# Read-disturb voltage and cell ratio in strong inversion

During a read, the access transistor of an SRAM cell pulls the low storage node up while the driver transistor pulls it down. For square-law devices the node settles at

$$
\Delta V=(V_{DD}-V_T)\left[1-\sqrt{\frac{r}{1+r}}\,\right],
$$

where $r$ is the strength of the driver divided by that of the access transistor. This page derives the formula, shows that the node approaches this voltage from below, and finds the smallest $r$ for which the opposite node stays at $V_{DD}$.

## Circuit and premises

The cell has two storage nodes, $Q$ and $P$. Each node is connected to

- an n-channel driver, whose source is at ground,
- a p-channel pull-up, whose source is at $V_{DD}$,
- an n-channel access transistor, which leads to a bitline and has its gate on the wordline.

The gates of the driver and pull-up at $Q$ are connected to $P$, and those at $P$ are connected to $Q$. The cell initially stores $V_Q=0$ and $V_P=V_{DD}$.

The premises are:

1. Both bitlines are held at $V_{DD}$. At $t=0$ the wordline steps from ground to $V_{DD}$ and stays there.
2. All n-channel devices have the threshold $V_T>0$, independent of their source voltage. The p-channel threshold has the same magnitude, and $V_{DD}>2V_T$.
3. An n-channel device carries no current for $V_{GS}\le V_T$. For $V_{GS}>V_T$, called strong inversion here, its drain current is

$$
I=\begin{cases}
k\left[(V_{GS}-V_T)V_{DS}-\tfrac12V_{DS}^2\right], & 0\le V_{DS}\le V_{GS}-V_T,\\[4pt]
\tfrac12k\,(V_{GS}-V_T)^2, & V_{DS}\ge V_{GS}-V_T.
\end{cases}
$$

   The first line is the triode region and the second is saturation. The p-channel devices obey the same law with all voltages reversed.
4. Each storage node has a constant capacitance $C$ to ground. Leakage and capacitive coupling between nodes are left out of the model.

The strengths $k_D$ of the driver and $k_A$ of the access transistor define the cell ratio

$$
r=\frac{k_D}{k_A}.
$$

If both devices have the same mobility and gate capacitance per area, then $k\propto W/L$, and $r$ is the ratio of their values of $W/L$. The abbreviation $U=V_{DD}-V_T$ is used below.

## Step 1: find the operating regions

Take $V_P=V_{DD}$ for now; Step 4 establishes when this holds. The pull-up at $Q$ then has its gate and source at the same voltage, so it is off. Two currents remain at $Q$.

**Access transistor.** Its bitline terminal is at $V_{DD}$ and its other terminal is at $V_Q<V_{DD}$. The bitline terminal is therefore the drain, and

$$
V_{GS}=V_{DS}=V_{DD}-V_Q .
$$

Since $V_T>0$, $V_{DS}>V_{GS}-V_T$. The device is saturated whenever it conducts, which requires $V_Q<U$. Its current into $Q$ is

$$
I_A=\tfrac12k_A(U-V_Q)^2 .
$$

**Driver.** Its gate is at $V_{DD}$, its source at ground and its drain at $V_Q$. Hence $V_{GS}-V_T=U$ and $V_{DS}=V_Q$. For $0\le V_Q\le U$ it is in the triode region and draws

$$
I_D=k_D\left(UV_Q-\tfrac12V_Q^2\right)
$$

out of $Q$.

An equilibrium cannot lie at $U\le V_Q\le V_{DD}$: there the access transistor is off, while the driver is conducting. The search is thus confined to $0\le V_Q<U$.

## Step 2: balance the currents

At equilibrium $I_A=I_D$. Multiplication by $2/k_A$ gives

$$
(U-V_Q)^2=r\left(2UV_Q-V_Q^2\right).
$$

Completing the square on the right, $2UV_Q-V_Q^2=U^2-(U-V_Q)^2$, so

$$
(1+r)(U-V_Q)^2=rU^2 .
$$

The access transistor conducts, so $U-V_Q$ is positive and the positive square root applies:

$$
U-V_Q=U\sqrt{\frac{r}{1+r}} .
$$

Solving for $V_Q$ gives

$$
\boxed{\Delta V=(V_{DD}-V_T)\left[1-\sqrt{\frac{r}{1+r}}\,\right]} .
$$

Because $0<r/(1+r)<1$, the result satisfies $0<\Delta V<U$, as the operating regions require. The negative square root would give $V_Q>U$, outside the range in which the two current expressions apply.

Since $r/(1+r)=1-1/(1+r)$ increases with $r$, a stronger driver lowers $\Delta V$. The disturb voltage tends to $U$ as $r\to0$ and to zero as $r\to\infty$.

The equilibrium current follows by inserting $U-\Delta V$ into $I_A$:

$$
I_{\text{read}}=\frac12\,\frac{k_Ak_D}{k_A+k_D}\,(V_{DD}-V_T)^2 .
$$

The two devices thus carry the saturation current of one transistor with gate overdrive $U$ and strength $k_Ak_D/(k_A+k_D)$.

## Step 3: show that the node rises without overshoot

Charge conservation at $Q$ gives $C\,dV_Q/dt=I_A-I_D$. With the same completion of the square,

$$
C\frac{dV_Q}{dt}=\frac{k_A}{2}\left[(1+r)(U-V_Q)^2-rU^2\right].
$$

Let $V_+=U\left[1+\sqrt{r/(1+r)}\right]$ be the rejected root. The right-hand side factors into

$$
C\frac{dV_Q}{dt}=\frac{k_A(1+r)}2\,(\Delta V-V_Q)(V_+-V_Q).
$$

For $0\le V_Q<\Delta V$ both brackets are positive, so the node rises from zero towards $\Delta V$. For $\Delta V<V_Q<U$ the first bracket is negative and the second positive, so the node falls back. The equilibrium is therefore stable with $V_P=V_{DD}$, and the rise from zero does not overshoot it.

## Step 4: check the opposite node

At $V_P=V_{DD}$, the pull-up at $P$ has no drain-source voltage and carries no current. The access transistor at $P$ has its gate and both channel terminals at $V_{DD}$, so it is off. The driver at $P$ has $V_{GS}=V_Q$ and is off as long as $V_Q\le V_T$.

By Step 3, $V_Q$ stays below $\Delta V$ throughout the rise. If

$$
\Delta V\le V_T,
$$

the driver at $P$ never turns on, and $V_P$ remains at $V_{DD}$. This confirms the assumption made in Step 1.

If instead $\Delta V>V_T$, then $V_Q$ crosses $V_T$ during the rise. The driver at $P$ turns on while neither other device supplies current at $V_P=V_{DD}$, so $V_P$ starts to fall. The boxed formula then no longer describes the cell, and the two node equations must be solved together. Crossing this limit does not by itself establish that the cell flips.

## Step 5: convert the limit into a cell ratio

Solving the current balance for $r$ at a chosen disturb voltage $v$, with $0<v<U$, gives

$$
r=\frac{(U-v)^2}{v(2U-v)} .
$$

Setting $v=V_T$ and $U=V_{DD}-V_T$ yields the limiting ratio

$$
r_{\min}=\frac{(V_{DD}-2V_T)^2}{V_T(2V_{DD}-3V_T)} .
$$

The premise $V_{DD}>2V_T$ makes both factors of the denominator positive. Since $\Delta V$ decreases with $r$, the condition $\Delta V\le V_T$ is equivalent to $r\ge r_{\min}$.

## Numerical illustration

Consider a model cell with $V_{DD}=$ 3.3 V, $V_T=$ 0.6 V and $r=$ 2. The gate overdrive of the driver at $Q$ is $U=$ 2.70 V. The square-root factor is 0.816, and the boxed formula gives

$$
\Delta V=U\left[1-\sqrt{\frac{r}{1+r}}\,\right],
$$

which evaluates to **0.495 V**.

The access transistor retains an overdrive $U-\Delta V$ of 2.20 V, so both conducting devices are in strong inversion as defined above. As a check on the balance, $I_A/k_A$ and $I_D/k_A$ evaluate separately to 2.43 V² and 2.43 V².

The disturb voltage lies 0.105 V below the threshold of the driver at $P$. Equivalently, the chosen cell ratio exceeds $r_{\min}=$ 1.53. The opposite node therefore stays at $V_{DD}$, and the formula is self-consistent for this cell.

The plot below shows the boxed formula for $\Delta V$ against the cell ratio $r$, with $V_{DD}=$ 3.3 V and $V_T=$ 0.6 V held fixed. The curve falls as the driver gets stronger and crosses $V_T$ at $r_{\min}$, with the chosen cell to the right of the crossing. To the left of it the curve lies above $V_T$ and no longer describes the cell, because $V_P$ does not stay at $V_{DD}$.

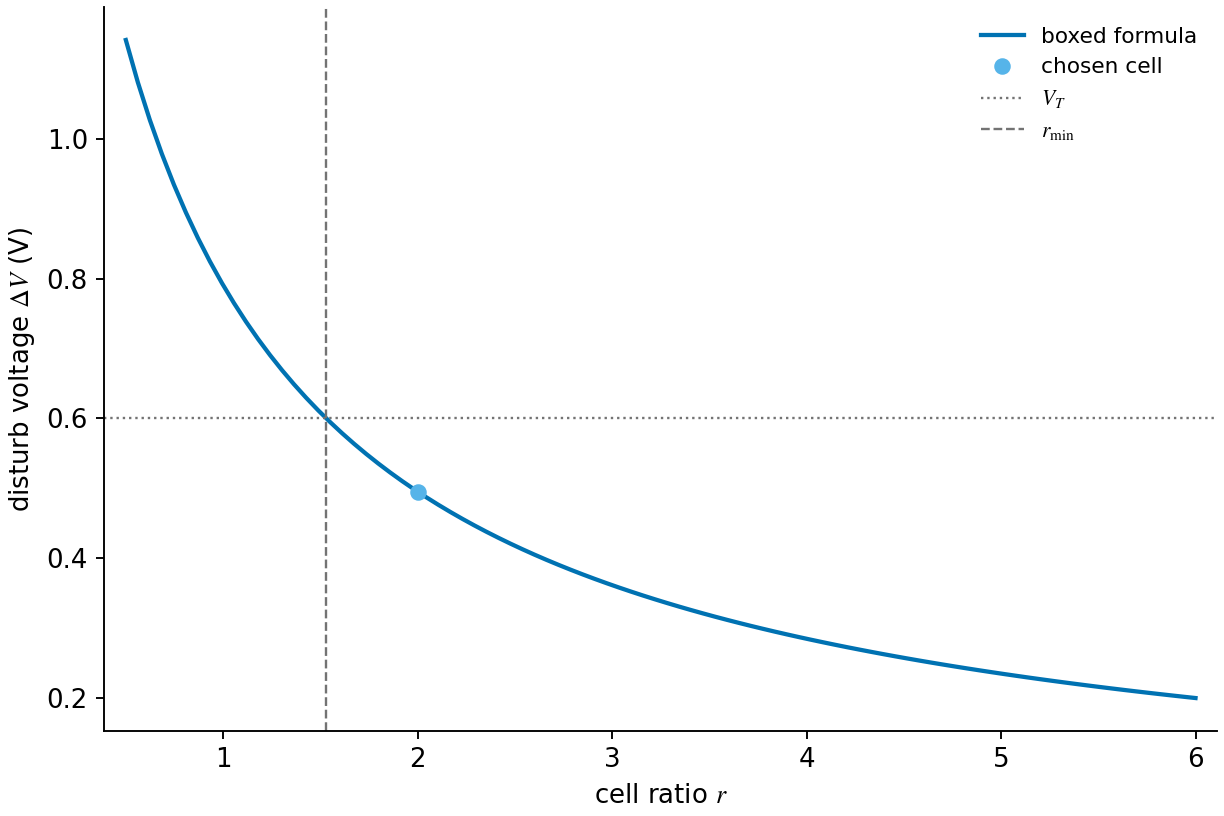

